# Where does the $\omega^{-11/2}$ wing of the electron-gas structure factor come from?

## Question

In the random-phase approximation, the dynamic structure factor $S(q,\omega)$ of the electron gas at small $q$ consists of the particle–hole continuum and a sharp plasmon, with no weight between or above them. How does the weight outside these two features follow from the longitudinal exchange-correlation kernel $f_L(\omega)$?

I would like to see where the factor $q^4$ and the power $\omega^{-11/2}$ come from, with the coefficient, and why the fifth frequency moment diverges although the third is finite. I also have sodium in mind: how large is the wing in a jellium model of an alkali metal at twice the plasmon energy, about 12 eV?

## Answer

### Conventions

Take $N$ nonrelativistic electrons in a volume $V$, on a uniform neutralising background, in the thermodynamic limit at density $n=N/V$. The gas is three-dimensional, unpolarised and at zero temperature, and its ground state $|0\rangle$ is a homogeneous, isotropic Fermi liquid.

Formulas are in Hartree atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, unless $\hbar$ and $m$ are shown. Lengths are then in Bohr radii $a_0$ and energies in hartrees $E_h$. The Coulomb interaction, the Fermi wave number and the plasma frequency are

$$v(q)=\frac{4\pi}{q^2},\qquad k_F=(3\pi^2n)^{1/3},\qquad \omega_p^2=4\pi n .$$

The operator $\rho^\dagger_{\mathbf q}=\sum_j e^{i\mathbf q\cdot\mathbf r_j}$ gives the gas the momentum $\mathbf q\neq0$. With excited states $|\nu\rangle$ of excitation energy $\omega_\nu$, the structure factor per electron and per unit angular frequency is

$$S(q,\omega)=\frac1N\sum_\nu|\langle\nu|\rho^\dagger_{\mathbf q}|0\rangle|^2\,\delta(\omega-\omega_\nu). \tag{1}$$

It is non-negative and obeys the f-sum rule $\int_0^\infty\omega S\,d\omega=q^2/2$.

A weak potential energy $\phi\propto e^{i\mathbf q\cdot\mathbf r-i\omega t}$ induces the density change $\delta n=\chi\phi$. The Kubo formula for the retarded response reads

$$\chi(q,\omega)=n\int_0^\infty d\omega'\,S(q,\omega')\left[\frac1{\omega-\omega'+i0}-\frac1{\omega+\omega'+i0}\right]. \tag{2}$$

From here on $\omega>0$. The imaginary part of (2) then gives

$$S(q,\omega)=-\frac{\operatorname{Im}\chi(q,\omega)}{\pi n}. \tag{3}$$

### Problem 1. The free gas above the pair continuum

*Find the upper edge of the single-pair continuum, and expand the inverse of the free response $\chi_0$ at small $q$ above that edge.*

**Solution.** A free electron of momentum $\mathbf p$ absorbs the momentum $\mathbf q$ at the energy cost

$$\Delta=\mathbf p\cdot\mathbf q+\tfrac12q^2 .$$

With occupation numbers $\theta_{\mathbf p}$, equal to 1 inside the Fermi sphere and 0 outside, the free response is the Lindhard function

$$\chi_0=2\int\frac{d^3p}{(2\pi)^3}\,\frac{\theta_{\mathbf p}-\theta_{\mathbf p+\mathbf q}}{\omega-\Delta+i0}.$$

In the term with $\theta_{\mathbf p+\mathbf q}$, substitute $\mathbf p\to-\mathbf p-\mathbf q$, which turns $\Delta$ into $-\Delta$. Both terms are now integrals over the Fermi sphere, in which

$$|\Delta|\le\omega_+=k_Fq+\tfrac12q^2 .$$

For $\omega>\omega_+$ no denominator vanishes, so $\chi_0$ is real and the free gas has no weight there. Writing $\langle\dots\rangle$ for the average over the Fermi sphere,

$$\chi_0=n\left\langle\frac{2\Delta}{\omega^2-\Delta^2}\right\rangle=\frac{2n\langle\Delta\rangle}{\omega^2}+\frac{2n\langle\Delta^3\rangle}{\omega^4}+\dots \tag{4}$$

Odd powers of $\mathbf p\cdot\mathbf q$ average to zero, and $\langle(\mathbf p\cdot\mathbf q)^2\rangle=k_F^2q^2/5$. Hence $\langle\Delta\rangle=q^2/2$ and $\langle\Delta^3\rangle=3k_F^2q^4/10+q^6/8$, while the higher terms of the series start at $q^6$. Inverting the series at fixed $\omega$ gives

$$\frac1{\chi_0}=\frac{\omega^2}{nq^2}-\frac{3k_F^2}{5n}+O(q^2). \tag{5}$$

### Problem 2. The wing in terms of the kernel

*Define the exchange-correlation kernel $f(q,\omega)$ by*

$$\frac1\chi=\frac1{\chi_0}-v(q)-f(q,\omega), \tag{6}$$

*and take as a premise that it has a finite limit $f_L(\omega)$ as $q\to0$ at fixed $\omega$. Find the leading term of $S$ for $\omega>\omega_+$.*

**Solution.** Above the edge both $\chi_0$ and $v$ are real, so $\operatorname{Im}(1/\chi)=-\operatorname{Im}f$. It follows that

$$\operatorname{Im}\chi=|\chi|^2\operatorname{Im}f .$$

The random-phase approximation sets $f=0$, and therefore has no weight above $\omega_+$ except at a pole of $\chi$.

Insert (5) into (6), write $v=\omega_p^2/(nq^2)$, and replace $f$ by $f_L$. The result is

$$\chi=\frac{nq^2}{D-inq^2\operatorname{Im}f_L},\qquad D=\omega^2-\omega_p^2-q^2\left(\tfrac35k_F^2+n\operatorname{Re}f_L\right).$$

Equation (3) turns this into

$$S=-\frac{nq^4}{\pi}\,\frac{\operatorname{Im}f_L}{D^2+(nq^2\operatorname{Im}f_L)^2}. \tag{7}$$

The denominator reduces to $(\omega^2-\omega_p^2)^2$ under the conditions

$$\omega>\omega_+,\qquad \epsilon\equiv\frac{q^2\left|\tfrac35k_F^2+nf_L\right|}{|\omega^2-\omega_p^2|}\ll1. \tag{8}$$

Both are met at any fixed $\omega\neq\omega_p$ once $q$ is small enough. With $\hbar$ and $m$ restored, and $f_L$ in units of energy times volume,

$$\boxed{S(q,\omega)=-\frac{\hbar\,n\,q^4\operatorname{Im}f_L(\omega)}{\pi m^2\,(\omega^2-\omega_p^2)^2}} \tag{9}$$

A single particle–hole pair of momentum $q$ cannot carry an energy above $\omega_+$, and (8) excludes the plasmon, so this weight is called the multipair wing. Its factor $q^4$ and its denominator both come from $|\chi|^2$, since $\chi\simeq nq^2/(\omega^2-\omega_p^2)$. Because $S\ge0$, equation (9) also requires $\operatorname{Im}f_L\le0$ at positive frequency.

### Problem 3. The plasmon line and the viscosity

*(a) Find what replaces (9) near $\omega_p$, taking $f_L$ smooth there with $\operatorname{Im}f_L(\omega_p)<0$. (b) Express the wing through a frequency-dependent viscosity.*

**Solution.** (a) To order $q^2$, the function $D$ vanishes at the frequency $\omega_q$ given by

$$\omega_q^2=\omega_p^2+q^2\left[\tfrac35k_F^2+n\operatorname{Re}f_L(\omega_p)\right].$$

Near this zero $D\simeq2\omega_p(\omega-\omega_q)$, and (7) becomes a Lorentzian of full width $\Gamma$ at half maximum:

$$S\simeq\frac{q^2}{2\omega_p}\,\frac1\pi\,\frac{\Gamma/2}{(\omega-\omega_q)^2+\Gamma^2/4},\qquad \Gamma=-\frac{nq^2\operatorname{Im}f_L(\omega_p)}{\omega_p}. \tag{10}$$

The double pole of (9) is thus the flank of a line of finite height. The line has the weight $q^2/(2\omega_p)$, and multiplying by $\omega_p$ gives $q^2/2$. The plasmon therefore exhausts the f-sum rule at order $q^2$, in agreement with a wing that begins at order $q^4$.

(b) Define the longitudinal viscosity $\eta_L(\omega)$ as the real coefficient in the viscous force density $\eta_L\,\partial_z^2w$, where $w$ is the flow velocity along the direction $z$ of $\mathbf q$. In the linearised equation of motion $n\,\partial_tw=\eta_L\,\partial_z^2w+\dots$, this force replaces $-i\omega$ by $-i\omega+\eta_Lq^2/n$. The continuity equation supplies a second time derivative, so in the density response

$$\omega^2\to\omega^2+i\omega\,\eta_Lq^2/n .$$

Comparison with the denominator $D-inq^2\operatorname{Im}f_L$ identifies

$$\eta_L=-\frac{n^2\operatorname{Im}f_L}{\omega},\qquad S=\frac{q^4\,\omega\,\eta_L(\omega)}{\pi n\,(\omega^2-\omega_p^2)^2}. \tag{11}$$

The same viscosity sets the plasmon width at $\omega_p$ and the height of the wing at other frequencies.

### Problem 4. The amplitude for exciting two electrons

*Let $\omega$ be much larger than each of $k_F^2$, $q^2$ and $\omega_p$, and keep the Coulomb interaction to first order in the amplitude. (a) Show that the amplitude for lifting two electrons out of the Fermi sea begins at order $q^2$. (b) Calculate it for two electrons of opposite spin.*

**Solution.** (a) In the coordinates $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, the probe acts on the two electrons through

$$e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}=e^{i\mathbf q\cdot\mathbf R}\left[2-\tfrac14(\mathbf q\cdot\mathbf r)^2+\dots\right].$$

The first factor changes the centre-of-mass energy by at most $k_Fq+q^2/4$, which is much less than $\omega$. The relative motion must take up the rest and so must change its state. The constant 2 does not connect orthogonal states, and there is no term linear in $\mathbf q$. The amplitude therefore begins at order $q^2$, whatever the initial momenta.

The initial momenta are at most $k_F$, and the final ones are of order $\sqrt\omega\gg k_F$. The leading term at large $\omega$ is obtained by setting the initial momenta to zero.

(b) Write the final momenta of electrons 1 and 2 as $\mathbf q/2+\mathbf k$ and $\mathbf q/2-\mathbf k$. Energy conservation gives $\omega=k^2+q^2/4$. Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$, and put $y=kq\mu$. Then

$$K_\pm^2\equiv|\mathbf k\pm\mathbf q/2|^2=\omega\pm y .$$

Suppose that the probe acts on electron 1. Electron 2 then receives its whole final momentum from the collision, whose matrix element is $v(K_-)/V$. Perturbation theory, with one order in the probe and one in the interaction, has two time orderings:

- **Probe first.** The intermediate momenta are $\mathbf q$ and $0$, and the energy $\omega$ has been absorbed. The energy denominator is $\omega-q^2/2$.
- **Collision first.** The intermediate momenta are $\pm(\mathbf k-\mathbf q/2)$, and nothing has been absorbed yet. The energy denominator is $-K_-^2$.

In the second ordering the intermediate levels lie far above the Fermi sea and are empty. In the first, the level to which the probe sends electron 1 may be occupied. In that case the same final state is reached when the occupant collides first and the probe refills its place. The energy denominator changes sign, and the exchange of two fermions supplies a second sign, so the term keeps its value.

When the probe acts on electron 2, $K_+$ replaces $K_-$. The sum of the four terms is $\langle\nu|\rho^\dagger_{\mathbf q}|0\rangle=\mathcal A/V$, with

$$\mathcal A=\sum_\pm\frac{4\pi}{\omega\pm y}\left[\frac1{\omega-q^2/2}-\frac1{\omega\pm y}\right]. \tag{12}$$

To first order in $q^2/\omega$ we have $y^2=\omega q^2\mu^2$, and the two sums in (12) are

$$\frac1{\omega-q^2/2}\sum_\pm\frac1{\omega\pm y}\simeq\frac2{\omega^2}\left(1+\frac{q^2}{2\omega}+\frac{q^2\mu^2}{\omega}\right),$$

$$\sum_\pm\frac1{(\omega\pm y)^2}\simeq\frac2{\omega^2}\left(1+\frac{3q^2\mu^2}{\omega}\right).$$

The leading terms cancel in the difference, as part (a) requires, and leave

$$\mathcal A\simeq\frac{4\pi q^2}{\omega^3}\,(1-4\mu^2). \tag{13}$$

### Problem 5. The high-frequency tail

*Under the premises of Problem 4, sum over all pairs of electrons to find $S$, and deduce $\operatorname{Im}f_L$ at high frequency.*

**Solution.** For two electrons of equal spin, the amplitude is the direct term minus the exchange term, $\mathcal A(\mathbf k)-\mathcal A(-\mathbf k)$. Expression (12) is even in $y$, so this difference vanishes and equal spins drop out of the leading term.

There are $(N/2)^2$ pairs of opposite spin. Different pairs leave different holes behind, so their probabilities add. The two electrons are distinguished by their spins, so $\mathbf k$ runs over all of momentum space, with $\sum_{\mathbf k}=V\int d^3k/(2\pi)^3$. Equation (1) becomes

$$S=\frac n4\int\frac{d^3k}{(2\pi)^3}\,\mathcal A^2\,\delta\!\left(\omega-k^2-\tfrac14q^2\right).$$

For $q^2\ll\omega$, the density of final states and the angular average are

$$\int\frac{d^3k}{(2\pi)^3}\,\delta(\omega-k^2)=\frac{\sqrt\omega}{4\pi^2},$$

$$\frac12\int_{-1}^1(1-4\mu^2)^2\,d\mu=1-\frac83+\frac{16}5=\frac{23}{15}.$$

Multiplying the factors gives the tail, which we call $S_\infty$:

$$S_\infty=\frac n4\cdot\frac{\sqrt\omega}{4\pi^2}\cdot\frac{16\pi^2q^4}{\omega^6}\cdot\frac{23}{15}=\frac{23}{15}\,\frac{nq^4}{\omega^{11/2}}. \tag{14}$$

The exponent is the sum of $-6$ from the squared amplitude and $+1/2$ from the density of states. The expansion of the amplitude was in $q^2/\omega$, so (14) also describes the limit $\omega\to\infty$ at fixed $q$, to lowest order in the interaction.

At small $q$ and high frequency, (9) and (14) both apply. For $\omega\gg\omega_p$, equation (9) reads $S=-nq^4\operatorname{Im}f_L/(\pi\omega^4)$. The factors $nq^4$ on the two sides agree and cancel, leaving

$$\operatorname{Im}f_L(\omega)\simeq-\frac{23\pi}{15}\,\omega^{-3/2}. \tag{15}$$

At this order the tail of the kernel is independent of the density, and by (11) the viscosity falls as $\omega^{-5/2}$.

### Problem 6. The frequency moments

*Given the tail (14), decide which moments $M_\ell=\int_0^\infty\omega^\ell S\,d\omega$ with $\ell\ge1$ exist. Find the consequence for the high-frequency expansion of $\chi$.*

**Solution.** Choose a frequency $\Omega_0$ above which the tail applies. Since $S\ge0$, the f-sum rule bounds the contribution from below $\Omega_0$:

$$\int_0^{\Omega_0}\omega^\ell S\,d\omega\le\Omega_0^{\ell-1}\,\frac{q^2}2 .$$

The continuum and the plasmon thus contribute a finite amount, and convergence is decided by the tail. Put $C=23nq^4/15$. Up to a cutoff $\Omega$, and for $\ell\neq9/2$,

$$\int_{\Omega_0}^\Omega\omega^\ell S_\infty\,d\omega=C\,\frac{\Omega^{\ell-9/2}-\Omega_0^{\ell-9/2}}{\ell-9/2}.$$

This has a finite limit for $\ell<9/2$, while at $\ell=9/2$ the integral grows logarithmically. The third and fourth moments therefore exist. The fifth diverges as the square root of the cutoff:

$$\int_0^\Omega\omega^5S\,d\omega\simeq\frac{46}{15}\,nq^4\sqrt\Omega\qquad(\Omega\to\infty). \tag{16}$$

To see the effect on $\chi$, continue (2) to the imaginary frequency $iu$, with $u>0$:

$$\chi(q,iu)=-2n\int_0^\infty\frac{\omega\,S}{u^2+\omega^2}\,d\omega .$$

The identity

$$\frac{\omega}{u^2+\omega^2}=\frac{\omega}{u^2}-\frac{\omega^3}{u^4}+\frac{\omega^5}{u^4(u^2+\omega^2)}$$

separates the first and third moments from a remainder that contains $\int\omega^5S\,d\omega/(u^2+\omega^2)$. At large $u$, frequencies below $\Omega_0$ contribute a term of order $u^{-2}$ to this integral. The tail contributes the more slowly falling term

$$C\int_0^\infty\frac{\omega^{-1/2}\,d\omega}{u^2+\omega^2}=\frac{\pi C}{\sqrt2}\,u^{-3/2}.$$

The expansion for $u\to\infty$ is therefore

$$\chi(q,iu)\simeq-\frac{2nM_1}{u^2}+\frac{2nM_3}{u^4}-\frac{\sqrt2\,\pi nC}{u^{11/2}}. \tag{17}$$

A finite fifth moment would have produced a term in $u^{-6}$. Its divergence means that the third term has a fractional power instead, while $\chi$ itself stays finite.

### Problem 7. A model alkali metal at twice the plasmon energy

*Treat the metal as jellium with $n=3/(4\pi r_s^3a_0^3)$ and an assumed density parameter $r_s$ = 4. For the kernel at finite frequency, assume the form*

$$\operatorname{Im}f_L=-\frac{23\pi}{15}\,E_ha_0^3\left(\frac{E_h}{\hbar\omega}\right)^{3/2}\left(1+\frac{\omega_1^2}{\omega^2}\right)^{-5/4}, \tag{18}$$

*with an assumed crossover frequency $\omega_1/\omega_p$ = 2. Take $q/k_F$ = 0.2. (a) Evaluate the wing at $\omega=2\omega_p$. (b) Check the conditions (8). (c) Compare the wing with its tail. (d) Find the weight above $2\omega_p$ and the dependence on the assumed parameters.*

**Solution.** The form (18) is negative and tends to (15) at high frequency. It is linear in $\omega$ at low frequency, so the viscosity (11) has a finite limit there. No measured property of sodium enters, and all the numbers below belong to this model.

(a) The density is 2.52 × 10²² cm⁻³ and the Fermi wave number is 0.907 Å⁻¹, so $q$ = 0.181 Å⁻¹. The plasmon energy is $\hbar\omega_p$ = 5.89 eV, and the energy transfer is $\hbar\omega$ = 11.8 eV.

At this energy (18) gives $\operatorname{Im}f_L$ = −28.7 eV Å³, which corresponds to a viscosity $\eta_L/(n\hbar)$ = 0.0612. Since $(\omega^2-\omega_p^2)^2=9\omega_p^4$, equation (9) becomes

$$S(q,2\omega_p)=-\frac{\hbar\,nq^4\operatorname{Im}f_L(2\omega_p)}{9\pi m^2\omega_p^4}.$$

The weight per electron and per unit energy is **$S/\hbar$ = 1.33 × 10⁻⁶ eV⁻¹**.

(b) The continuum ends at $\hbar\omega_+$ = 1.38 eV, below both the plasmon and the chosen energy. The second condition involves the real part of the kernel, for which we take the assumed value $\operatorname{Re}f_L/(E_ha_0^3)$ = −5 at this frequency. Then $\epsilon$ = 0.0080.

For a direct check, insert the unexpanded average (4) into (6), with $f=f_L$, and evaluate (3). The result exceeds the value from (9) by 1.6 percent.

(c) Put $x=\omega/\omega_p$ and $x_1=\omega_1/\omega_p$. Dividing (9), with the kernel (18), by the tail (14) gives

$$\frac S{S_\infty}=\left(1-\frac1{x^2}\right)^{-2}\left(1+\frac{x_1^2}{x^2}\right)^{-5/4}. \tag{19}$$

The first factor is the enhancement by the plasmon denominator, and the second is the reduction by the crossover of the kernel. At $x=2$ they are $16/9$ and $2^{-5/4}$, with the product 0.747. The logarithmic slope of the wing follows from (19):

$$\frac{d\ln S}{d\ln\omega}=-\frac{11}2-\frac4{x^2-1}+\frac{5x_1^2}{2(x^2+x_1^2)} .$$

| $\omega/\omega_p$ | $\hbar\omega$ (eV) | $S/\hbar$ (eV⁻¹) | $S/S_\infty$ | slope |
|---|---|---|---|---|
| 2 | 11.8 | 1.33 × 10⁻⁶ | 0.747 | −5.58 |
| 3 | 17.7 | 1.53 × 10⁻⁷ | 0.799 | −5.23 |
| 5 | 29.5 | 1.04 × 10⁻⁸ | 0.901 | −5.32 |
| 10 | 58.9 | 2.47 × 10⁻¹⁰ | 0.971 | −5.44 |

At $x=2$ the two corrections to the slope are $-4/3$ and $+5/4$, which sum to $-1/12$. The slope is thus within $1/12$ of its limit at a frequency where $S$ still lies 25 percent below $S_\infty$.

(d) Integrating (9) from $2\omega_p$ to infinity gives the weight 3.59 × 10⁻⁶, against $\hbar q^2/(2m\omega_p)$ = 0.0213 for the plasmon. The same part of the wing carries the fraction 4.40 × 10⁻⁴ of the f-sum rule, and this fraction scales as $q^2$. By (16), it also carries the whole divergence of the fifth moment.

The height at $2\omega_p$ depends on the crossover through the last factor of (19). With the assumed values $x_1$ = 1 and $x_1$ = 4, $S/\hbar$ becomes 2.39 × 10⁻⁶ eV⁻¹ and 4.23 × 10⁻⁷ eV⁻¹ respectively. That factor cannot exceed 1, so every kernel of the form (18) gives at most $\tfrac{16}{9}S_\infty/\hbar$ = 3.16 × 10⁻⁶ eV⁻¹ at this $q$ and energy.

The plot below shows the wing (9) with the kernel (18) against frequency for $x_1$ = 1, 2 and 4, at $r_s$ = 4 and $q/k_F$ = 0.2, together with the tail (14), which is a straight line on the logarithmic axes. Towards $\omega_p$ the plasmon denominator bends each curve upwards, while a larger crossover frequency lowers the wing. At high frequency all three curves approach the same $\omega^{-11/2}$ tail, whose height does not depend on $x_1$.

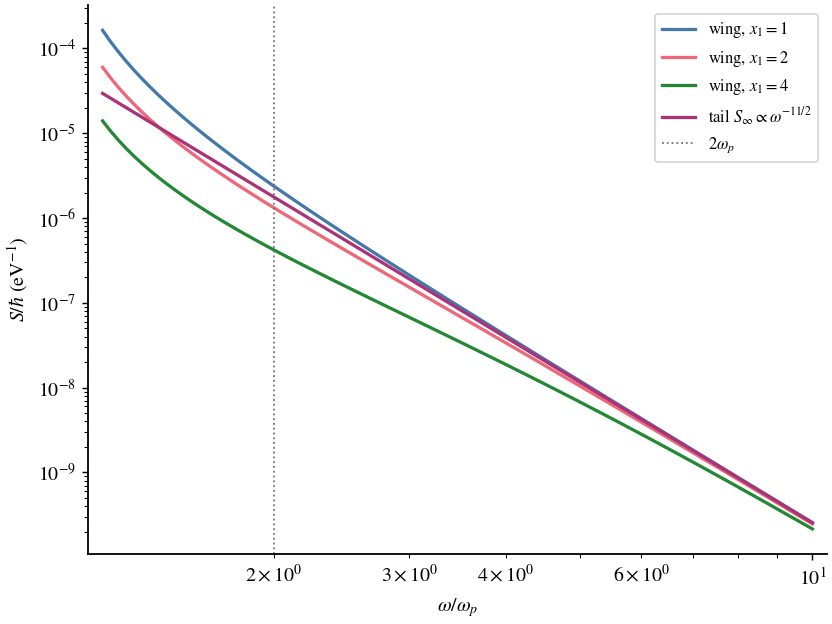

The density dependence follows from $n\propto r_s^{-3}$, $k_F\propto r_s^{-1}$ and $\omega_p\propto r_s^{-3/2}$. At fixed $q/k_F$, $x$ and $x_1$, equations (14) and (19) give

$$\omega_pS\propto nq^4\omega_p^{-9/2}\propto r_s^{-1/4}.$$

For a model wiring metal with an assumed $r_s$ = 2, twice the plasmon energy is 33.3 eV, and the dimensionless height there is $\omega_pS$ = 9.32 × 10⁻⁶. For the model alkali metal at 11.8 eV it is $\omega_pS$ = 7.83 × 10⁻⁶.